\section*{HF transport through a tapered memory hole}

\subsection*{Problem}

\textbf{Lecturer.} A circular memory hole of depth $L=6\ \mu\mathrm{m}$ narrows linearly from a diameter of $120$ nm at its mouth to $80$ nm at its floor, so its end radii are $r_1=60$ nm and $r_2=40$ nm. The mouth opens on HF vapour at pressure $p_1=10$ Pa. Gas and walls are at $T=300$ K. Treat the HF as an ideal gas of single molecules of mass $m=20.006$ amu. The model has two assumed parameters: a hard-sphere diameter $\sigma=0.3$ nm, and a probability $s=0.01$ that a molecule striking the floor is consumed there.

The flow is steady and the geometry is fixed. The side wall consumes nothing and re-emits each molecule at its point of impact, with the cosine law and a thermal distribution at $T$. Reaction products do not interact with the HF. Work to leading order in the ratio of radius to depth and in the wall slope, set the density at an open end equal to that of the adjoining gas, and take the gas just above the floor as isotropic.

\begin{enumerate}
\item[(a)] Find the mean speed, the density at the mouth and the mean free path.
\item[(b)] Derive and evaluate the Knudsen resistance of the hole.
\item[(c)] Find the share of the resistance that lies in the narrow half.
\item[(d)] Find the HF current and the pressure at the floor.
\item[(e)] Repeat for the inverted hole, with the narrow end as its mouth.
\end{enumerate}

\textbf{Student.} Before I start: resistance of what to what? I could divide either a pressure or a density by the current.

\textbf{Lecturer.} Use the number density $n$. Let $z$ run from $0$ at the mouth to $L$ at the floor, and let $I$ be the number of molecules crossing a section per unit time, positive towards the floor. With $n_1=n(0)$ and $n_2=n(L)$, define
\begin{equation}
\mathcal{R}=\frac{n_1-n_2}{I},
\label{eq:def}
\end{equation}
which has the unit $\mathrm{m^{-3}}/\mathrm{s^{-1}}=\mathrm{s\,m^{-3}}$.

\subsection*{Solution}

\subsubsection*{(a) The gas}

\textbf{Student.} The mean speed of the Maxwell distribution is
\begin{equation}
\bar v=\sqrt{\frac{8k_BT}{\pi m}}
=\sqrt{\frac{8\times 4.14 \times 10^{-21}\ \mathrm{J}}{\pi\times 3.32 \times 10^{-26}\ \mathrm{kg}}}
=563\ \mathrm{m\,s^{-1}},
\end{equation}
and the ideal gas law gives
\begin{equation}
n_1=\frac{p_1}{k_BT}=\frac{10\ \mathrm{Pa}}{4.14 \times 10^{-21}\ \mathrm{J}}
=2.41 \times 10^{21}\ \mathrm{m^{-3}}.
\end{equation}
The hard-sphere mean free path at that density is
\begin{equation}
\lambda=\frac{1}{\sqrt2\,\pi\sigma^2n_1}=1.04\ \mathrm{mm}.
\end{equation}

\textbf{Lecturer.} That is $173$ times the depth, so even a flight along the whole hole is short compared with $\lambda$. We therefore omit collisions in the gas and let the molecules fly straight from wall to wall.

\subsubsection*{(b) The resistance}

\textbf{Student.} Then I object to treating this as diffusion. If the molecules do not meet each other, how can they respond to a density gradient?

\textbf{Lecturer.} The molecules crossing a section downwards left the wall above it, and those crossing upwards left the wall below it. If the upper wall emits more, there is a net current. Let us calculate it, first for a long cylinder of radius $r$.

Let $J(z)$ be the number of molecules striking unit wall area per unit time. The wall emits the same number. An equilibrium gas delivers $J=n\bar v/4$, so we define $n(z)=4J(z)/\bar v$. The cosine law says that the intensity, counted per unit solid angle and per unit area normal to the ray, is the same in all outgoing directions. Since the cosine integrates to $\pi$ over a hemisphere, that intensity is $J/\pi=n\bar v/(4\pi)$. Without collisions it is constant along a ray.

Now choose a point in the section at $z$, and a ray through it with polar angle $\theta$ to the $+z$ axis and azimuth $\varphi$. Trace the ray back to the wall, and call the distance covered in the plane of the section $\ell$. The ray left the wall at $z-\ell\cot\theta$, so the axial flux density at our point is
\begin{equation}
j=\frac{\bar v}{4\pi}\int_0^{2\pi}d\varphi\int_0^{\pi}d\theta\,
\sin\theta\cos\theta\;n(z-\ell\cot\theta).
\label{eq:rays}
\end{equation}
For a density that varies on the scale $L$, expand it as $n(z)-\ell\cot\theta\,dn/dz$. The constant term drops out, because $\sin\theta\cos\theta$ integrates to zero.

\textbf{Student.} But $\cot\theta$ diverges along the axis. You are expanding in something that becomes infinite.

\textbf{Lecturer.} Multiply it by its weight: $\sin\theta\cos\theta\cot\theta=\cos^2\theta$, which is bounded. Rays arriving from an axial distance of order $L$ lie within an angle of order $r/L$ of the axis. Their share of the integral is thus of order $r/L$ and drops out at leading order. With $\int_0^\pi\cos^2\theta\,d\theta=\pi/2$ we get
\begin{equation}
j=-\frac{\bar v}{8}\,\frac{dn}{dz}\int_0^{2\pi}\ell\,d\varphi .
\label{eq:j}
\end{equation}
To integrate over the section, hold $\varphi$ fixed and cut the disc into chords parallel to the projected ray. The chord at distance $y$ from the centre has length $w=2\sqrt{r^2-y^2}$. Along it $\ell$ runs from $0$ to $w$ and integrates to $w^2/2$. Hence
\begin{equation}
\int\ell\,dA=\int_{-r}^{r}2\,(r^2-y^2)\,dy=\frac{8r^3}{3}.
\end{equation}
The azimuth supplies a factor $2\pi$, and Eq.~\eqref{eq:j} becomes
\begin{equation}
I=-\frac{2\pi\bar v}{3}\,r^3\,\frac{dn}{dz}
=-\pi r^2D_K\frac{dn}{dz},
\qquad D_K=\frac23\,r\bar v .
\label{eq:local}
\end{equation}
This is Fick's law with the Knudsen diffusion coefficient $D_K$. Two powers of $r$ come from the area and the third from $D_K$.

\textbf{Student.} You defined $n$ through the wall flux, though. Is it the density of the gas?

\textbf{Lecturer.} The gas density at our point is the average of $n(z-\ell\cot\theta)$ over all directions. Its gradient term contains $\int_0^\pi\sin\theta\cot\theta\,d\theta=0$, so to first order the average is $n(z)$.

\textbf{Student.} And our hole is no cylinder. Its wall faces slightly towards the mouth and throws molecules back that way. There should be an extra current proportional to $n\,dr/dz$.

\textbf{Lecturer.} Test that term with a uniform $n$. Every ray then carries the same intensity, whichever piece of wall it left and however that piece is tilted. The angular integral in Eq.~\eqref{eq:rays} vanishes, so your term has the coefficient zero. The tilt does alter the distance $\ell$ in the gradient term, by an amount that vanishes with the slope. At leading order we can therefore use Eq.~\eqref{eq:local} with the local radius
\begin{equation}
r(z)=r_1-(r_1-r_2)\frac{z}{L}.
\end{equation}
Our two small parameters are $r_1/L=0.010$ and $(r_1-r_2)/L=0.0033$.

\textbf{Student.} Then $D_K$ falls from $0.225\ \mathrm{cm^2\,s^{-1}}$ at the mouth to $0.150\ \mathrm{cm^2\,s^{-1}}$ at the floor. Which value do I use?

\textbf{Lecturer.} Each in its own slice. The flow is steady and the side wall consumes nothing, so the same $I$ crosses every section. Solve Eq.~\eqref{eq:local} for $dn/dz$ and integrate from the mouth, substituting $dz=-L\,dr/(r_1-r_2)$:
\begin{equation}
\frac{n_1-n(z)}{I}=\frac{3}{2\pi\bar v}\int_0^z\frac{dz'}{r(z')^3}
=\frac{3L}{4\pi\bar v\,(r_1-r_2)}\left[\frac{1}{r(z)^2}-\frac{1}{r_1^2}\right].
\label{eq:partial}
\end{equation}
At $z=L$ the bracket is $(r_1-r_2)(r_1+r_2)/(r_1^2r_2^2)$, and the difference of the radii cancels. By Eq.~\eqref{eq:def},
\begin{equation}
\mathcal{R}=\frac{3L\,(r_1+r_2)}{4\pi\bar v\,r_1^2r_2^2},
\qquad
I=\frac{2\pi\bar v}{3}\,(n_1-n_2)\,\frac{2r_1^2r_2^2}{L\,(r_1+r_2)} .
\label{eq:R}
\end{equation}

\textbf{Student.} For equal radii that gives $3L/(2\pi\bar v r^3)$, as Eq.~\eqref{eq:local} requires. For our hole the geometric integral is
\begin{equation}
\int_0^L\frac{dz}{r^3}
=\frac{(6.00 \times 10^{-6}\ \mathrm{m})(1.00 \times 10^{-7}\ \mathrm{m})}
{2\,(6.00 \times 10^{-8}\ \mathrm{m})^2\,(4.00 \times 10^{-8}\ \mathrm{m})^2}
=5.21 \times 10^{16}\ \mathrm{m^{-2}},
\end{equation}
and so
\begin{equation}
\mathcal{R}=\frac{3\times 5.21 \times 10^{16}\ \mathrm{m^{-2}}}{2\pi\times 563\ \mathrm{m\,s^{-1}}}
=4.41 \times 10^{13}\ \mathrm{s\,m^{-3}}.
\end{equation}

\subsubsection*{(c) Where the resistance lies}

\textbf{Student.} With $r^{-3}$ under the integral, the narrow end should control everything. Why not use a cylinder of radius $r_2$ and skip the integration?

\textbf{Lecturer.} The resistance per unit length is indeed $(r_1/r_2)^3=3.375$ times as large at the floor as at the mouth. But put the mid-depth radius $r_m=(r_1+r_2)/2$ into Eq.~\eqref{eq:partial}. The narrow half holds the fraction
\begin{equation}
f=\frac{r_2^{-2}-r_m^{-2}}{r_2^{-2}-r_1^{-2}}
=\frac{r_1^2\,(r_1+3r_2)}{(r_1+r_2)^3}=0.648
\end{equation}
of the resistance. That is more than half, but the wide half still holds more than a third. Your cylinder would overestimate $\mathcal{R}$ by the factor $2r_1^2/[r_2(r_1+r_2)]=1.80$. The fraction $f$ tends to $1$ in the limit $r_2/r_1\to0$, where $\mathcal{R}$ approaches $3L/(4\pi\bar v\,r_1r_2^2)$. Even there $r_1$ remains in the result, because it sets how quickly the hole widens away from its neck.

\textbf{Student.} Then I would take the mean radius.

\textbf{Lecturer.} Divide Eq.~\eqref{eq:R} by the resistance $\mathcal{R}_m=3L/(2\pi\bar v r_m^3)$ of that cylinder:
\begin{equation}
\frac{\mathcal{R}}{\mathcal{R}_m}=\left(\frac{r_m^2}{r_1r_2}\right)^2=1.085.
\end{equation}
Since $r_m^2-r_1r_2=(r_1-r_2)^2/4$, a linear taper raises the resistance at fixed mean radius and depth. The cylinder of equal depth and equal resistance has the radius
\begin{equation}
r_{\mathrm{eff}}=\left(\frac{2r_1^2r_2^2}{r_1+r_2}\right)^{1/3}=48.7\ \mathrm{nm}.
\end{equation}

\subsubsection*{(d) Current and floor pressure}

\textbf{Student.} The floor consumes HF, so I set $n_2=0$ and obtain $I=n_1/\mathcal{R}=5.47 \times 10^{7}\ \mathrm{s^{-1}}$.

\textbf{Lecturer.} That is an upper bound. The floor needs a finite density to consume anything. It receives $n_2\bar v/4$ molecules per unit area and time and removes the fraction $s$ of them, so
\begin{equation}
I=s\,\frac{n_2\bar v}{4}\,\pi r_2^2=\frac{n_2}{\mathcal{R}_f},
\qquad
\mathcal{R}_f=\frac{4}{\pi s\bar v\,r_2^2}=1.41 \times 10^{14}\ \mathrm{s\,m^{-3}}.
\label{eq:floor}
\end{equation}
Adding $n_1-n_2=I\mathcal{R}$ to $n_2=I\mathcal{R}_f$ puts the two resistances in series:
\begin{equation}
I=\frac{n_1}{\mathcal{R}+\mathcal{R}_f}
=\frac{2.41 \times 10^{21}\ \mathrm{m^{-3}}}{1.85 \times 10^{14}\ \mathrm{s\,m^{-3}}}
=1.30 \times 10^{7}\ \mathrm{s^{-1}}.
\end{equation}
The floor pressure $p_2=n_2k_BT$ follows from their ratio, the Damk\"ohler number $\mathrm{Da}$:
\begin{equation}
p_2=\frac{p_1}{1+\mathrm{Da}},
\qquad
\mathrm{Da}=\frac{\mathcal{R}}{\mathcal{R}_f}
=\frac{3sL\,(r_1+r_2)}{16\,r_1^2}=0.3125.
\end{equation}
With the assumed $s$, the model gives $p_2=7.62$ Pa and a consumption per unit floor area of $I/(\pi r_2^2)=2.59 \times 10^{21}\ \mathrm{m^{-2}\,s^{-1}}$.

\subsubsection*{(e) The inverted hole}

\textbf{Student.} Equation~\eqref{eq:R} is symmetric in $r_1$ and $r_2$, and I do not believe it. A molecule must get through a widening hole more easily than through a narrowing one.

\textbf{Lecturer.} It does. Open both ends, and put gas of density $n$ at one end and vacuum at the other. The current is $n/\mathcal{R}$, while $n\bar v\,\pi r_{\mathrm{in}}^2/4$ molecules per unit time enter the opening of radius $r_{\mathrm{in}}$. The quotient is the transmission probability. From the wide end and from the narrow end it is, respectively,
\begin{equation}
W_{12}=\frac{16\,r_2^2}{3L\,(r_1+r_2)}=0.0142,
\qquad
W_{21}=\frac{16\,r_1^2}{3L\,(r_1+r_2)}=0.0320.
\end{equation}
A molecule entering the narrow end is $2.25$ times as likely to pass. The narrow end also admits fewer molecules by the same factor, since $r_1^2W_{12}=r_2^2W_{21}$. Equal density differences therefore drive equal currents in either direction. In Eq.~\eqref{eq:partial}, inverting the hole adds up the same slices in the opposite order.

\textbf{Student.} So the inverted hole delivers HF to its floor just as well?

\textbf{Lecturer.} Its $\mathcal{R}$ is the same, but its floor now has the radius $r_1$. Mark the inverted hole with a prime and replace $r_2$ by $r_1$ in Eq.~\eqref{eq:floor}.

\textbf{Student.} Then $\mathcal{R}_f'=6.28 \times 10^{13}\ \mathrm{s\,m^{-3}}$, and
\begin{equation}
\mathrm{Da}'=\frac{3sL\,(r_1+r_2)}{16\,r_2^2}=0.703,
\qquad
I'=\frac{n_1}{\mathcal{R}+\mathcal{R}_f'}=2.26 \times 10^{7}\ \mathrm{s^{-1}}.
\end{equation}
The floor pressure is $p_1/(1+\mathrm{Da}')=5.87$ Pa, and the consumption per unit area is $I'/(\pi r_1^2)=2.00 \times 10^{21}\ \mathrm{m^{-2}\,s^{-1}}$. The current has gone up, yet each unit of floor area gets less.

\textbf{Lecturer.} The larger floor draws a larger current through the same resistance of $4.41 \times 10^{13}\ \mathrm{s\,m^{-3}}$, so the density drops further along the hole. Consumption per unit area is proportional to the density at the floor. In this model the inverted hole therefore has $(1+\mathrm{Da})/(1+\mathrm{Da}')=0.771$ times the consumption per unit floor area of the hole that narrows downwards.

The HF pressure $p(z)=n(z)k_BT$ from Eq.~\eqref{eq:partial} is plotted against depth for both orientations, with $p_1=10$ Pa at the mouth and the assumed $s=0.01$. Each curve is steepest at the narrow end, and the narrow half takes the same fraction $f=0.648$ of the drop in both. The inverted hole carries the larger current, so its pressure falls to $5.87$ Pa at the floor, against $7.62$ Pa in the narrowing hole.

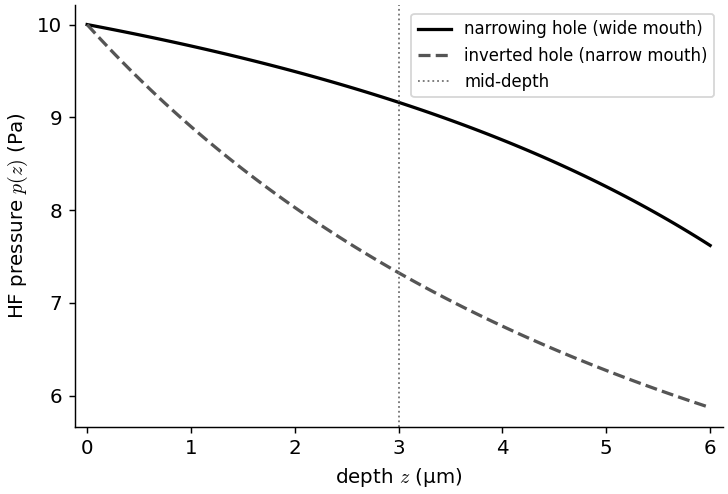

